# Clapeyron's theorem, annotated on a silicon cantilever

**The statement and its premises.** Strains are small, the reference state is stress-free, and the stress $\sigma_{ij}$ is linear in the strain $\varepsilon_{ij}$, with stored energy $U=\tfrac12\int\sigma_{ij}\varepsilon_{ij}\,dV$. Repeated indices are summed, $\mathbf t$ is the traction on the surface with outward normal $\mathbf n$, so $t_i=\sigma_{ij}n_j$, and $\mathbf b$ is the body force per volume. Since $\sigma_{ij}$ is symmetric, $\sigma_{ij}\varepsilon_{ij}=\sigma_{ij}\partial_j u_i$. The divergence theorem and equilibrium, $\partial_j\sigma_{ij}+b_i=0$, then give

$$2U=\int\partial_j(\sigma_{ij}u_i)\,dV-\int u_i\,\partial_j\sigma_{ij}\,dV=\oint \mathbf t\cdot\mathbf u\,dA+\int\mathbf b\cdot\mathbf u\,dV .$$

The right side pairs final loads with final displacements.

**A model with two modes.** A Bernoulli beam of length $L$ and bending stiffness $EI$ is clamped at $x=0$. It carries a transverse end force $P$ and a uniform transverse body force of total $Q$, both constant. The deflection $w$ is positive along the loads, and the stored energy is $\tfrac12 EI\int_0^L w''^2dx$. With $\xi=x/L$, let

$$w=a_1\phi_1+a_2\phi_2,\qquad \phi_1=\frac{\xi^2(3-\xi)}{6},\qquad \phi_2=\frac{\xi^2(6-4\xi+\xi^2)}{24}.$$

The potential energy, stored energy minus load term, is

$$\Pi=\frac{EI}{2L^3}\,a^{T}ka-a^{T}k\begin{pmatrix}P\\Q\end{pmatrix},\qquad k=\begin{pmatrix}1/3&1/8\\1/8&1/20\end{pmatrix}.$$

The same $k$ appears twice because $\phi_i(1)$ and $\int_0^1\phi_i\,d\xi$ are its first and second columns. Stationarity gives $a_1=PL^3/EI$ and $a_2=QL^3/EI$. This deflection also satisfies $EI\,w''''=Q/L$, $w''(L)=0$ and $-EI\,w'''(L)=P$, so the two modes contain the full beam solution.

**Where each half of the cross term sits.** The two load terms are

$$Pw(L)=\frac{L^3}{EI}\left(\frac{P^2}{3}+\frac{PQ}{8}\right),\qquad Q\int_0^1 w\,d\xi=\frac{L^3}{EI}\left(\frac{PQ}{8}+\frac{Q^2}{20}\right).$$

Their sum equals the curvature integral, $2U=(L^3/EI)(P^2/3+PQ/4+Q^2/20)$, as the general statement requires. The clamp reactions add nothing, because the displacement vanishes there.

**Numbers.** Let the beam axis and the cross-section edges lie along the cube axes of silicon. Under uniaxial stress along a cube axis,

$$E=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}}.$$

The compiled values $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018) give $E=$ 130 GPa. Take length 10000 nm, width 2000 nm, thickness 200 nm, $P=$ 10 nN and an assumed $Q=$ 4 nN, with $I=\text{width}\times\text{thickness}^3/12$. The tip moves by 22.1 nm.

| Quantity | Value (J) |
|---|---|
| $Pw(L)$ | 2.211 × 10⁻¹⁶ |
| $Q\int_0^1 w\,d\xi$ | 3.346 × 10⁻¹⁷ |
| $2U$ | 2.546 × 10⁻¹⁶ |
| $\Pi$ | −1.273 × 10⁻¹⁶ |

**When $\Pi=-U$.** For constant loads and supports held at zero displacement, the load term is $2U$, hence $\Pi=U-2U=-U$. If a support is held at a nonzero displacement, its reaction enters the theorem but not the load term of $\Pi$. Then

$$\Pi=-U+\int_{\text{supports}}\mathbf t\cdot\mathbf u\,dA .$$

With imposed displacements and no other loads, the integral is $2U$ and $\Pi=+U$.

**The balance does not certify a solution.** Replace the two modes by the single shape $w=a\xi^2$. Stationarity gives $a=(P+Q/3)L^3/(4EI)$, and twice the stored energy again equals the load term. Yet $U$ is only 0.728 of its value above. The identity follows from stationarity under scaling of $w$, which this trial shape also satisfies.

**Energy release: equal rates, unequal finite steps.** Set $Q=0$ and write $w(L)=CP$, with $C=L^3/(3EI)$. Let the clamp edge recede by $s$, freeing unstrained beam, so that $C$ grows by $\Delta C$. The decreases of $\Pi$ are

$$R_P=\tfrac12P^2\,\Delta C\quad\text{(fixed load)},\qquad R_w=R_P\,\frac{C}{C+\Delta C}\quad\text{(fixed tip displacement)}.$$

At fixed load $U$ rises by $R_P$; at fixed displacement it falls by $R_w$. For $s=$ 500 nm, $R_P=$ 1.52 × 10⁻¹⁷ J and $R_w=$ 1.31 × 10⁻¹⁷ J, a ratio $R_w/R_P$ of 0.864. For $s=$ 5 nm the ratio is 0.9985. As $s\to0$ both releases per length tend to

$$\frac{P^2}{2}\frac{dC}{dL}=\frac{P^2L^2}{2EI},$$

here 2.88 × 10⁻¹¹ J/m. The equality of the two releases is therefore a statement about rates.

How far do the two releases part when the step is finite? The plot shows $R_P/s$ and $R_w/s$, each divided by the common limit $P^2L^2/(2EI)$, against $s$ for $Q=0$ and an initial length $L=$ 10000 nm. The curves meet at 1 for small $s$; with growing $s$ the release per length rises at fixed load and falls at fixed tip displacement.

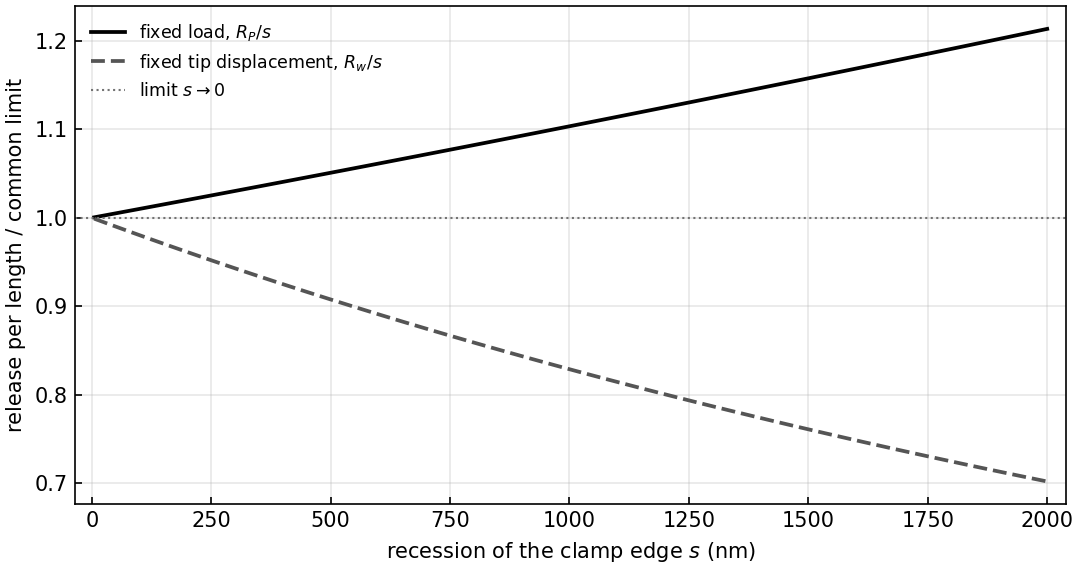

